# Appendix A. Jamming coverage with nearest-neighbour blocking on a Bethe lattice

An adsorbed precursor fragment that shields the reactive sites next to it brings a half-reaction to a halt while unreacted sites remain. The fraction of sites that carry a fragment at that point is the jamming coverage $\theta_J$. It is derived here, together with the coverage at all earlier times, from four premises.

## A.1 Premises and conventions

1. **Lattice.** The reactive sites form a Bethe lattice: an infinite connected graph without closed loops in which every site has $z$ neighbours, with $z\ge 2$. All sites are empty at time $t=0$.
2. **Attempts.** Precursor molecules attempt to adsorb on each site at the instants of a Poisson process of constant rate $k$. The processes at different sites are independent.
3. **Blocking.** An attempt succeeds if and only if the site and all $z$ of its neighbours are empty. A success places one fragment on the site, and a failure changes nothing.
4. **Irreversibility.** During the exposure a fragment does not desorb, move or lose its blocking action.

A site is called *occupied* if it carries a fragment and *empty* otherwise. An empty site is *blocked* if at least one neighbour is occupied, and *open* if none is. Premise 3 allows several fragments to block the same site. The lattice is *jammed* when no open site remains.

The coverage $\theta(t)$ is the probability that a chosen site of the infinite lattice is occupied at time $t$. It counts fragments per site, and blocked sites do not contribute to it. The jamming coverage is its limit for $t\to\infty$.

## A.2 Reduction to one random number per site

The first attempt at a site decides its fate. If that attempt succeeds, the site stays occupied by premise 4. If it fails, some neighbour is occupied; that neighbour stays occupied, and every later attempt fails too. All attempts after the first can therefore be discarded.

By premise 2 the time $t_i$ of the first attempt at site $i$ has the distribution $\Pr(t_i\le t)=1-e^{-kt}$. We introduce a reduced time $u$ and give each site a *mark* $u_i$:

$$
u=1-e^{-kt},\qquad u_i=1-e^{-kt_i}. \tag{A1}
$$

Since $u$ increases with $t$, the marks have the same order as the first attempts, and $\Pr(u_i\le u)=u$. The marks are thus independent and uniformly distributed between 0 and 1, and ties have probability zero. The limit $t\to\infty$ corresponds to $u\to1$. Premises 3 and 4 now reduce to a single rule:

> Site $i$ becomes occupied at the reduced time $u_i$ if and only if none of its neighbours has become occupied before $u_i$.

The rule is recursive, and on an infinite lattice we must show that the recursion ends. To decide the fate of site $i$ one needs the fates of its neighbours with smaller marks, then those of their neighbours with still smaller marks, and so on. The recursion follows paths along which the marks decrease.

From a given site there start $z(z-1)^{n-1}$ paths of $n$ steps that visit no site twice. The $n+1$ marks on such a path are in decreasing order with probability $1/(n+1)!$, because all orders are equally likely. The probability of a union of events is at most the sum of their probabilities, so

$$
\Pr(\text{a decreasing path of } n \text{ steps starts at } i)\le\frac{z(z-1)^{n-1}}{(n+1)!}. \tag{A2}
$$

Raising $n$ by one multiplies the right side by $(z-1)/(n+2)$, so the bound tends to zero. With probability one, the fate of a site is therefore fixed by finitely many marks. The process is well defined, and since all sites are equivalent, $\theta$ is the same for each of them.

## A.3 Factorisation over branches

Choose a site and label it 0. Because the lattice has no loops, deleting this site splits the rest into $z$ disjoint parts, which we call *branches*. Each branch has a *root*, the former neighbour of site 0. The root has $z-1$ neighbours within the branch, and every other site of the branch has $z$.

Let the filling process run on one isolated branch, and define

$$
w(u)=\Pr(\text{the root of an isolated branch is empty at reduced time } u). \tag{A3}
$$

Initially $w(0)=1$. A root whose mark exceeds $u$ is still empty at $u$, so $w(u)\ge 1-u$, and $w$ is positive for $u<1$.

Return to the full lattice and fix the mark of site 0 at $u_0=s$. Before $s$ this site is empty, and an empty site blocks nothing. Up to $s$, each of the $z$ branches therefore evolves as if it were isolated. The history of each branch is a function of its own marks, and the marks of disjoint branches are independent. The probability that all $z$ roots are empty when the attempt at site 0 arrives is consequently a product:

$$
\Pr(\text{site 0 becomes occupied}\mid u_0=s)=w(s)^z. \tag{A4}
$$

Site 0 is occupied at $u$ if its mark lies below $u$ and its attempt has succeeded. The mark has unit probability density, so

$$
\theta(u)=\int_0^u w(s)^z\,ds. \tag{A5}
$$

The same reasoning gives an equation for $w$. Deleting the root of an isolated branch leaves $z-1$ disjoint parts, each of which is a copy of the original branch. An attempt at the root at reduced time $s$ thus succeeds with probability $w(s)^{z-1}$. The root is occupied at $u$ with probability $1-w(u)$, and hence

$$
1-w(u)=\int_0^u w(s)^{z-1}\,ds. \tag{A6}
$$

The integrand is bounded, so (A6) makes $w$ continuous. The integrand is then continuous as well, and we may differentiate:

$$
\frac{dw}{du}=-w^{z-1},\qquad w(0)=1. \tag{A7}
$$

## A.4 Solution and jamming coverage

Take first $z>2$. By the chain rule and (A7),

$$
\frac{d}{du}\,w^{-(z-2)}=-(z-2)\,w^{-(z-1)}\,\frac{dw}{du}=z-2 .
$$

Integration from $u=0$, where $w=1$, gives $w^{-(z-2)}=1+(z-2)u$, or

$$
w(u)=\bigl[1+(z-2)u\bigr]^{-1/(z-2)}. \tag{A8}
$$

To find the coverage, differentiate (A5) and use (A7) to replace $z-1$ of the factors $w$:

$$
\frac{d\theta}{du}=w\cdot w^{z-1}=-w\,\frac{dw}{du}=-\frac12\,\frac{d(w^2)}{du}.
$$

With $\theta=0$ and $w=1$ at the start, this integrates to

$$
\theta=\tfrac12\left(1-w^2\right). \tag{A9}
$$

A second argument gives (A9) without integration and explains its factor $1/2$. Take two adjacent sites and compare two processes driven by the same marks, one on the full lattice and one with the bond between the two sites cut. The bond has no effect while both of its ends are empty, so the processes coincide up to and including the moment at which the first end becomes occupied. The event "both ends are empty at $u$" is therefore the same in both.

On the cut lattice the two sites are roots of disjoint branches, and the event has probability $w^2$. On the full lattice the two sites cannot both be occupied, and the event has probability $1-2\theta$. Equating the two probabilities reproduces (A9).

Inserting (A8) and (A1) into (A9) gives the uptake curve,

$$
\theta(t)=\frac12\left\{1-\Bigl[1+(z-2)\bigl(1-e^{-kt}\bigr)\Bigr]^{-2/(z-2)}\right\}. \tag{A10}
$$

As $t\to\infty$ every site receives its first attempt with probability one and is afterwards occupied or blocked, so the final state is jammed. The square bracket in (A10) tends to $z-1$, and the jamming coverage is

$$
\boxed{\;\theta_J=\frac12\left[1-(z-1)^{-2/(z-2)}\right]\;} \tag{A11}
$$

This holds under premises 1 to 4 for $z>2$. The rate $k$ has dropped out: it sets the time scale of the exposure and leaves the saturated amount unchanged. For $z=3$, 4 and 6, equation (A11) gives $3/8$, $1/3$ and $(1-1/\sqrt5)/2$, respectively.

## A.5 The chain, $z=2$

For $z=2$ the Bethe lattice is an infinite chain. Equation (A7) becomes $dw/du=-w$, with the solution $w=e^{-u}$. The derivation of (A9) did not require $z>2$, so

$$
\theta(u)=\tfrac12\left(1-e^{-2u}\right),\qquad \theta_J=\tfrac12\left(1-e^{-2}\right). \tag{A12}
$$

The jamming coverage of the chain is thus 0.4323.

This is also the limit of (A11) when $z$ is treated as a continuous variable. To see this, write the power in (A11) as

$$
(z-1)^{-2/(z-2)}=\exp\left[-\frac{2\ln(z-1)}{z-2}\right]=\exp\left[-2\int_0^1\frac{ds}{1+(z-2)s}\right]. \tag{A13}
$$

For $z\to2$ the integral tends to 1, and (A12) is recovered. The integrand also decreases with increasing $z$ at every $s>0$. The power in (A13) therefore increases with $z$, and $\theta_J$ decreases.

The decrease of $\theta_J$ with $z$ shows in the uptake curves, plotted against $kt$ from (A12) for the chain and from (A10) for $z=3$, 4 and 6. All curves start with the same slope, because every site is open at first, but they bend over sooner when each fragment blocks more neighbours. They level off at the jamming coverage, which falls from 0.4323 for the chain to 0.2764 for $z=6$.

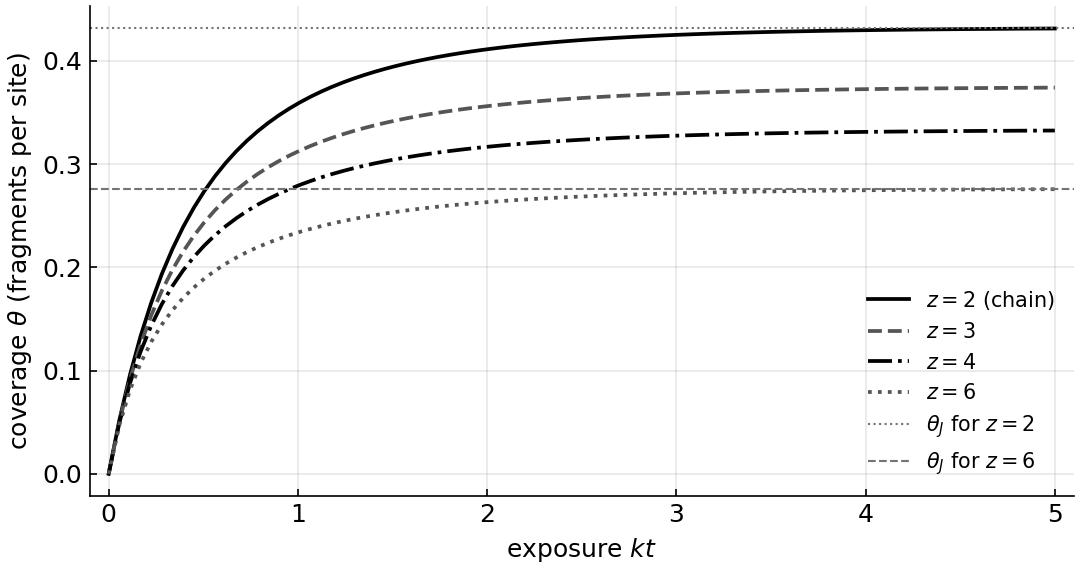

## A.6 Rate law and approach to saturation

A site that is open at time $t$ has been open at all earlier times, so any attempt would have filled it. A site is therefore open if and only if its mark exceeds $u$ and all its neighbours are empty. The first condition has probability $1-u$. Given the first, the second has probability $w^z$ by the argument of Section A.3. Since $du/dt=k(1-u)$, equation (A5) yields

$$
\frac{d\theta}{dt}=kP_{\mathrm{open}},\qquad P_{\mathrm{open}}=(1-u)\,w^z. \tag{A14}
$$

For $z>2$ both factors can be expressed through the coverage. Equation (A9) gives $w=(1-2\theta)^{1/2}$, and (A8) then gives

$$
u=\frac{(1-2\theta)^{-(z-2)/2}-1}{z-2}. \tag{A15}
$$

Substitution into (A14) leads to a closed rate law,

$$
\frac{d\theta}{dt}=k\,\frac{(z-1)(1-2\theta)^{z/2}-(1-2\theta)}{z-2}. \tag{A16}
$$

To first order in $\theta$ the right side is $k[1-(z+1)\theta]$: an isolated fragment removes its own site and $z$ neighbours from the open sites. The right side first vanishes where $(1-2\theta)^{(z-2)/2}=1/(z-1)$, which is (A11) again.

The coverage still missing at time $t$ follows from (A5) as the integral of $w^z$ from $u$ to 1. This interval has length $e^{-kt}$, and the integrand tends to $w(1)^z$ as the interval shrinks. Hence

$$
\theta_J-\theta(t)\sim(z-1)^{-z/(z-2)}\,e^{-kt}\qquad(t\to\infty). \tag{A17}
$$

The time $t_f$ needed to reach a fraction $f<1$ of the jamming coverage is found by setting $\theta=f\theta_J$ in (A15) and inverting (A1):

$$
t_f=-\frac1k\,\ln\left[1-\frac{(1-2f\theta_J)^{-(z-2)/2}-1}{z-2}\right]. \tag{A18}
$$

## A.7 The role of the loop-free premise

The reduction to marks in Section A.2 holds on any lattice of coordination number $z$, because loops cannot raise the number of paths counted in (A2). The factorisation (A4), however, used the absence of loops. A lattice with loops shows that $z$ alone does not fix $\theta_J$.

Let every site be the common corner of three triangles, with no loops other than these triangles. Each site then has six neighbours. A branch is now the part that stays attached to a site, its root, when the bonds of one of its triangles are cut. Let $v(u)$ be the probability that the root of such an isolated branch is empty.

Deleting a site leaves three disjoint pieces, each made of two branches whose roots are joined by a bond. By the bond-cutting argument of Section A.4, both roots of a piece are empty with probability $v^2$. An ordinary site has three such pieces attached and a root has two, so (A5) and (A7) are replaced by

$$
\frac{d\theta}{du}=v^6,\qquad \frac{dv}{du}=-v^4,\qquad v(0)=1. \tag{A19}
$$

The solution is $v=(1+3u)^{-1/3}$ and $\theta=u/(1+3u)$. This lattice jams at $1/4$, below the value $(1-1/\sqrt5)/2$ of the Bethe lattice with the same $z$. Applying (A11) to a lattice with loops is therefore an additional model assumption.

For the plane triangular array, two bounds follow without that assumption. In the jammed state at least one site is occupied among any site and its six neighbours, so $7\theta_J\ge1$. At most one corner of any elementary triangle is occupied, so $3\theta_J\le1$. Together,

$$
\tfrac17\le\theta_J^{\mathrm{triangular}}\le\tfrac13. \tag{A20}
$$

## A.8 Numerical illustration: a β-diketonate on a triangular array of OH

Consider a model precursor $\mathrm{ML_3}$, where M is a metal and L a β-diketonate ligand. It is assumed to react with one surface hydroxyl group, releasing HL and leaving an immobile $\mathrm{O{-}ML_2}$ fragment. All parameters below are assumed, and the results belong to this model.

**Geometry.** The OH groups form a triangular array with an assumed spacing $a$ = 0.5 nm. Their areal density is $n_s=2/(\sqrt3\,a^2)$ = 4.62 nm⁻². Two fragments are assumed unable to bind at sites closer together than $d$ = 0.7 nm. This distance exceeds $a$ and is smaller than the second-neighbour distance $\sqrt3\,a$ = 0.866 nm, so a fragment blocks its six nearest neighbours and no further sites. We keep this coordination number and, as a premise of the model, replace the triangular array by the Bethe lattice with $z=6$.

**Saturation.** Equation (A11) gives $\theta_J$ = 0.2764, which lies within the bounds (A20). The saturated layer holds $n_s\theta_J$ = 1.28 metal atoms per nm², and a fraction 0.724 of the OH groups remains unreacted because it is blocked.

**Kinetics.** Assume an ideal precursor gas in equilibrium at $T$ = 500 K and partial pressure $p$ = 1 Pa, with molecular mass $m$ = 400 amu. Assume also that a molecule striking the area $1/n_s$ of an open site reacts with probability $s_0$ = 0.01. With Boltzmann's constant $k_B$, the Hertz–Knudsen flux $\Phi$ and the attempt rate are

$$
\Phi=\frac{p}{\sqrt{2\pi m k_BT}},\qquad k=\frac{s_0\Phi}{n_s}. \tag{A21}
$$

These give $\Phi$ = 5890 nm⁻² s⁻¹ and $k$ = 12.8 s⁻¹. Equations (A1), (A10) and (A14) then give the following course of the exposure.

| $t$ (ms) | $u$ | $\theta$ | $\theta/\theta_J$ | $P_{\mathrm{open}}$ |
|---|---|---|---|---|
| 10 | 0.120 | 0.089 | 0.322 | 0.489 |
| 50 | 0.472 | 0.206 | 0.744 | 0.108 |
| 100 | 0.721 | 0.246 | 0.891 | 0.0365 |
| 300 | 0.978 | 0.274 | 0.993 | 0.00200 |

By (A18), the fraction $f$ = 0.99 of the jamming coverage is reached at $kt_f$ = 3.50, that is, after 274 ms.

**Growth per cycle.** Assume that the co-reactant removes the remaining ligands, incorporates every adsorbed metal atom into the film and restores the same OH array. Let the film contain an assumed $n_M$ = 30 metal atoms per nm³. Conservation of metal atoms then fixes the thickness $g$ added in a saturated cycle:

$$
g=\frac{n_s\,\theta_J}{n_M}. \tag{A22}
$$

Reaction of every OH group would give $n_s/n_M$ = 0.154 nm per cycle. With nearest-neighbour blocking, the bounds (A20) confine the growth on the triangular array to between 0.0220 and 0.0513 nm per cycle, and the Bethe-lattice model with $z=6$ gives $g$ = 0.0426 nm per cycle.